# Half-width of an axial channelling dip with thermal vibrations

**Conventions.** An ion of atomic number $Z_1$ and kinetic energy $E$ moves non-relativistically at a small angle $\psi$ to a row (string) of atoms of atomic number $Z_2$ and spacing $d$. Angles are in radians unless degrees are named. The symbol $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge. The distance from the string axis is $r$. Atoms vibrate about the axis with the two-dimensional mean square displacement $u_2^2=\langle x^2+y^2\rangle=2u_1^2$, where $u_1^2=\langle x^2\rangle$. The yield $Y$ of a close-encounter process is normalised to 1 for a spatially uniform ion flux.

**Model.** One static string acts on the ion. Its potential is averaged along the axis, and energy loss and multiple scattering are left out.

## Problem 1. The string potential

The ion and one atom at separation $R$ interact through Lindhard's standard potential

$$V(R)=Z_1Z_2e^2\left[\frac1R-\frac1{\sqrt{R^2+C^2a^2}}\right],\qquad C^2=3,$$

with screening length $a$. Find the potential $U(r)$ averaged along the string.

**Solution.** There is one atom per length $d$, so the average is

$$U(r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz .$$

Cut the integral at $\pm L$. Each term gives an inverse hyperbolic sine:

$$\int_{-L}^{L}\frac{dz}{\sqrt{z^2+r^2}}=2\,\mathrm{arsinh}\frac Lr\;\to\;2\ln\frac{2L}{r}\qquad(L\to\infty).$$

The second term has $\sqrt{r^2+C^2a^2}$ in place of $r$. In the difference $L$ cancels, which leaves

$$U(r)=\frac{Z_1Z_2e^2}{d}\ln\!\left(1+\frac{C^2a^2}{r^2}\right).$$

The potential is repulsive, falls monotonically with $r$ and tends to zero far from the string.

## Problem 2. Transverse energy and the forbidden core

An ion approaches from far away at angle $\psi$ to the string. Which distances $r$ can it reach?

**Solution.** $U$ does not depend on $z$, so the momentum along the string is conserved. The total energy is conserved too, and so is the transverse energy

$$E_\perp=\frac{p_\perp^2}{2M_1}+U(r).$$

Here $M_1$ is the ion mass. Far away $U=0$ and $p_\perp=p\sin\psi$, so that $E_\perp=E\sin^2\psi\simeq E\psi^2$ at small angle.

Define the characteristic angle

$$\psi_1=\sqrt{\frac{2Z_1Z_2e^2}{E\,d}} .$$

Then

$$\frac{U(r)}{E}=\frac{\psi_1^2}{2}\ln\!\left(1+\frac{C^2a^2}{r^2}\right).$$

The transverse kinetic energy cannot be negative, so the ion needs $U(r)\le E\psi^2$. Equality defines the core radius $r_m$:

$$r_m^2(\psi)=\frac{C^2a^2}{\exp(2\psi^2/\psi_1^2)-1}.$$

The region $r<r_m$ is forbidden. Its radius shrinks as $\psi$ grows.

## Problem 3. Ion density outside the core

A uniform beam of density $n_0$ falls on the string at angle $\psi$. Find the density $n(r)$, averaged over the azimuth around the string.

**Solution.** Work in the transverse plane. The ions arrive with transverse speed $v$ and impact parameter $b$, and their angular momentum $M_1vb$ is conserved. The radial speed is

$$|v_r|=v\sqrt{w^2-\frac{b^2}{r^2}},\qquad w^2=1-\frac{U(r)}{E_\perp}.$$

The sum $U(r)+E_\perp b^2/r^2$ falls with $r$. An ion therefore reaches radius $r>r_m$ if $|b|<rw$, and it crosses that radius twice, once inward and once outward. It spends the time $2\,dr/|v_r|$ in the ring between $r$ and $r+dr$.

Per unit length of string, ions arrive at the rate $n_0v\,db$. Counting those in the ring gives

$$2\pi r\,n(r)\,dr=n_0v\int_{-rw}^{rw}\frac{2\,dr}{|v_r|}\,db .$$

With $b=rws$,

$$n(r)=\frac{n_0}{\pi r}\,r\int_{-1}^{1}\frac{ds}{\sqrt{1-s^2}}=n_0 .$$

The averaged density is thus a step:

$$\frac{n(r)}{n_0}=\begin{cases}0,&r<r_m(\psi)\\[2pt]1,&r>r_m(\psi).\end{cases}$$

The potential enters through the position of the step alone.

## Problem 4. The same step for blocking

An atom displaced by $r$ from the axis emits ions of energy $E$ isotropically. Displacements in all azimuthal directions are equally likely. Find the intensity at exit angle $\psi$, far from the string.

**Solution.** Let $\varphi$ be the angle to the string at emission. Conservation of transverse energy gives

$$\psi^2=\varphi^2+\frac{U(r)}{E}.$$

At small angle the solid angle of an annulus is $\pi\,d(\varphi^2)$ at emission and $\pi\,d(\psi^2)$ at exit. At fixed $r$ the two are equal, so the intensity per solid angle is unchanged where $\psi^2>U(r)/E$. No ion leaves at smaller $\psi$. Averaging over the direction of the displacement makes the exit pattern axially symmetric.

The condition $\psi^2>U(r)/E$ is the same as $r>r_m(\psi)$. Channelling and blocking therefore share one step function, and one calculation of the dip serves both.

## Problem 5. Thermal average and shape of the dip

The atoms vibrate harmonically and isotropically in the transverse plane. Find $Y(\psi)$.

**Solution.** In thermal equilibrium a harmonic displacement has a Gaussian distribution. In two dimensions,

$$dP=\frac{1}{\pi u_2^2}\,e^{-r^2/u_2^2}\,2\pi r\,dr .$$

Its normalisation is 1 and its mean of $r^2$ is $u_2^2$. The distribution is isotropic, so the azimuthal average of Problem 3 suffices for the yield.

The yield is the fraction of atoms outside the core:

$$Y(\psi)=\int_{r_m}^{\infty}\frac{2r}{u_2^2}\,e^{-r^2/u_2^2}\,dr=e^{-r_m^2/u_2^2}.$$

Inserting $r_m$ gives the complete dip,

$$Y(\psi)=\exp\!\left[-\frac{C^2a^2/u_2^2}{\exp(2\psi^2/\psi_1^2)-1}\right].$$

It rises monotonically from 0 on the axis to 1 at $\psi\gg\psi_1$. Half yield is therefore also half depth in this model.

## Problem 6. The half-width

(a) Find the angle $\psi_{1/2}$ at which $Y=\tfrac12$. (b) Find its limits for weak and strong vibration. (c) Find its response to a small change of $u_2^2$. (d) Find the slope of the dip at half height.

**Solution.** (a) $Y=\tfrac12$ requires $r_m^2=u_2^2\ln2$. This is the median of $r^2$ in the thermal distribution: half of the atoms lie farther out. Putting this radius into $\psi^2=U(r)/E$ gives

$$\boxed{\;\psi_{1/2}=\psi_1\sqrt{\frac12\ln\!\left(1+\frac{C^2a^2}{u_2^2\ln2}\right)}\;}$$

In terms of the one-dimensional mean square, the denominator is $2u_1^2\ln2$.

(b) Write

$$q=\frac{C^2a^2}{u_2^2\ln2}.$$

For $q\gg1$ the 1 in the logarithm drops out:

$$\psi_{1/2}\to\psi_1\sqrt{\ln\frac{Ca}{u_2\sqrt{\ln2}}}.$$

For $q\ll1$, $\ln(1+q)\to q$ and

$$\psi_{1/2}\to\psi_1\,\frac{Ca}{u_2\sqrt{2\ln2}}.$$

Weak vibration enters through a logarithm, strong vibration as $1/u_2$.

(c) At fixed $\psi_1$ and $a$, differentiate $\ln\psi_{1/2}=\ln\psi_1+\tfrac12\ln[\tfrac12\ln(1+q)]$ with $q\propto1/u_2^2$:

$$-\frac{d\ln\psi_{1/2}}{d\ln u_2^2}=\sigma,\qquad \sigma=\frac{q}{2(1+q)\ln(1+q)}.$$

Since $\sigma>0$, stronger vibration narrows the dip.

(d) Let $\kappa=\psi/\psi_{1/2}$. From (a), $\exp(2\psi^2/\psi_1^2)=(1+q)^{\kappa^2}$, and $C^2a^2/u_2^2=q\ln2$. The dip becomes

$$Y(\kappa)=2^{-q/[(1+q)^{\kappa^2}-1]} .$$

Differentiation at $\kappa=1$ gives

$$\left.\frac{dY}{d\kappa}\right|_{\kappa=1}=\ln2\;\frac{(1+q)\ln(1+q)}{q}=\frac{\ln2}{2\sigma}.$$

One parameter $q$ fixes the shape of the dip once the angle is measured in units of its half-width.

## Problem 7. Mean square displacement in the Debye model

A monatomic cubic crystal has atomic mass $M_2$ and Debye temperature $\theta$. Each Cartesian displacement has the normalised mode density $g(\omega)=3\omega^2/\omega_D^3$ up to $\omega_D=k_B\theta/\hbar$. Find $u_2^2$ at temperature $T$, and its high-temperature form.

**Solution.** A harmonic mode of frequency $\omega$ contributes

$$\frac{\hbar}{2M_2\omega}\coth\frac{\hbar\omega}{2k_BT}=\frac{\hbar}{M_2\omega}\left[\frac12+\frac1{e^{\hbar\omega/k_BT}-1}\right].$$

Weight this with $g(\omega)$ and integrate. With $t=\hbar\omega/k_BT$ and $x=\theta/T$,

$$u_1^2=\frac{3\hbar^2}{M_2k_B\theta}\left[\frac14+\frac1{x^2}\int_0^x\frac{t\,dt}{e^t-1}\right],\qquad u_2^2=2u_1^2 .$$

The term $\tfrac14$ is the zero-point part.

For small $x$ expand $t/(e^t-1)=1-t/2+t^2/12+\dots$ and integrate term by term:

$$\frac1{x^2}\int_0^x\frac{t\,dt}{e^t-1}=\frac1x-\frac14+\frac{x}{36}+\dots$$

The zero-point part cancels, and

$$u_2^2=\frac{6\hbar^2T}{M_2k_B\theta^2}\left(1+\frac{x^2}{36}+\dots\right).$$

The leading term is classical and proportional to $T$. In this limit $\sigma$ from Problem 6 is also the response of the half-width to temperature, $-d\ln\psi_{1/2}/d\ln T$, at fixed $\psi_1$, $a$ and $\theta$.

## Problem 8. Helium along germanium ⟨110⟩

He ions of 1 MeV enter germanium along ⟨110⟩ at 600 K. Find the half-width of the dip, its shape, and its change from 300 K.

**Data and assumptions.**

- Atomic numbers: $Z_1=$ 2, $Z_2=$ 32. Atomic mass: $M_2=$ 72.63 amu.
- Debye temperature: $\theta=$ 373 K (compiled value, Råsander 2015), used at both temperatures.
- String spacing: an assumed $d=$ 0.40 nm, used at both temperatures.
- Screening length, by Lindhard's Thomas–Fermi form taken as a premise:

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

with $a_0$ the Bohr radius.

The angles below are results of this model with its assumed spacing.

**Solution.** *Step 1: string.* The screening length is $a=$ 13.7 pm, so $Ca=$ 23.8 pm. The characteristic angle is $\psi_1=$ 21.5 mrad, or 1.23°. Lindhard's high-energy condition $\psi_1<a/d$ is met, since $a/d$ corresponds to 34.3 mrad.

*Step 2: vibration.* With $x=\theta/T=$ 0.622, Problem 7 gives

- $u_1=$ 9.35 pm in one dimension,
- $u_2=$ 13.2 pm in two dimensions.

The classical term alone would make $u_2^2$ smaller: the full Debye value exceeds it by 1.07 percent.

*Step 3: half-width.* The core radius at half yield is $u_2\sqrt{\ln2}=$ 11.0 pm, and $q=$ 4.66. Hence

$$\psi_{1/2}=\psi_1\sqrt{\tfrac12\ln(1+q)} .$$

The result is $\psi_{1/2}=$ **20.0 mrad**, or **1.15°**. The full width at half depth is twice this, 2.29°.

*Step 4: shape.* Problem 6(d) with this $q$ gives the yield at four tilts:

| Tilt $\psi/\psi_{1/2}$ | Tilt in degrees | Yield $Y$ |
|---|---|---|
| 1/2 | 0.573 | 0.00259 |
| 1 | 1.15 | 0.500 |
| 3/2 | 1.72 | 0.935 |
| 2 | 2.29 | 0.997 |

The slope at half height is $dY/d\kappa=$ 1.46. To first order, a tilt error of one percent of $\psi_{1/2}$ there changes the yield by 0.0146.

*Step 5: temperature.* At 300 K the same formulas give $u_2=$ 9.49 pm and $\psi_{1/2}=$ 1.32°. Heating to 600 K narrows the dip by 13.3 percent. At the higher temperature $\sigma=$ 0.237, so a one percent rise in $u_2^2$ lowers $\psi_{1/2}$ by 0.237 percent to first order.

The plot below shows the yield $Y$ against the tilt angle $\psi$ at 300 K and 600 K, for He ions of 1 MeV and the string spacing $d=$ 0.40 nm. The curve for the hotter crystal reaches half yield at the smaller angle, 1.15° instead of 1.32°. Both curves start near zero on the axis and approach 1 at large tilt.

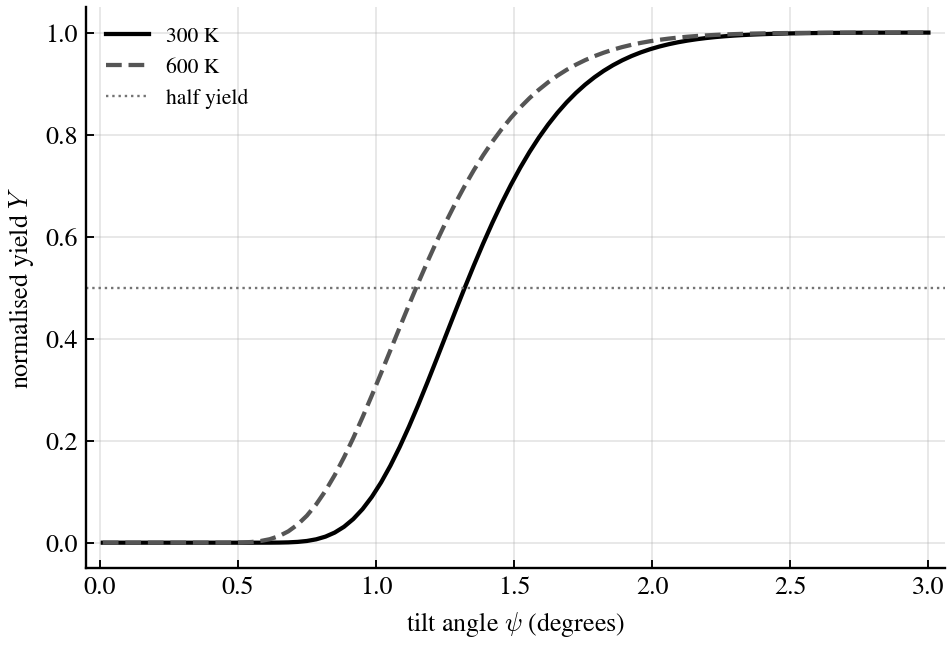

*Step 6: scaling.* At fixed temperature, $a$ and $u_2$ do not depend on $E$ or $d$ in this model. Therefore $\psi_{1/2}\propto(Ed)^{-1/2}$. At four times the ion energy the half-width is half as large, 0.573°, and the yield as a function of $\psi/\psi_{1/2}$ is unchanged.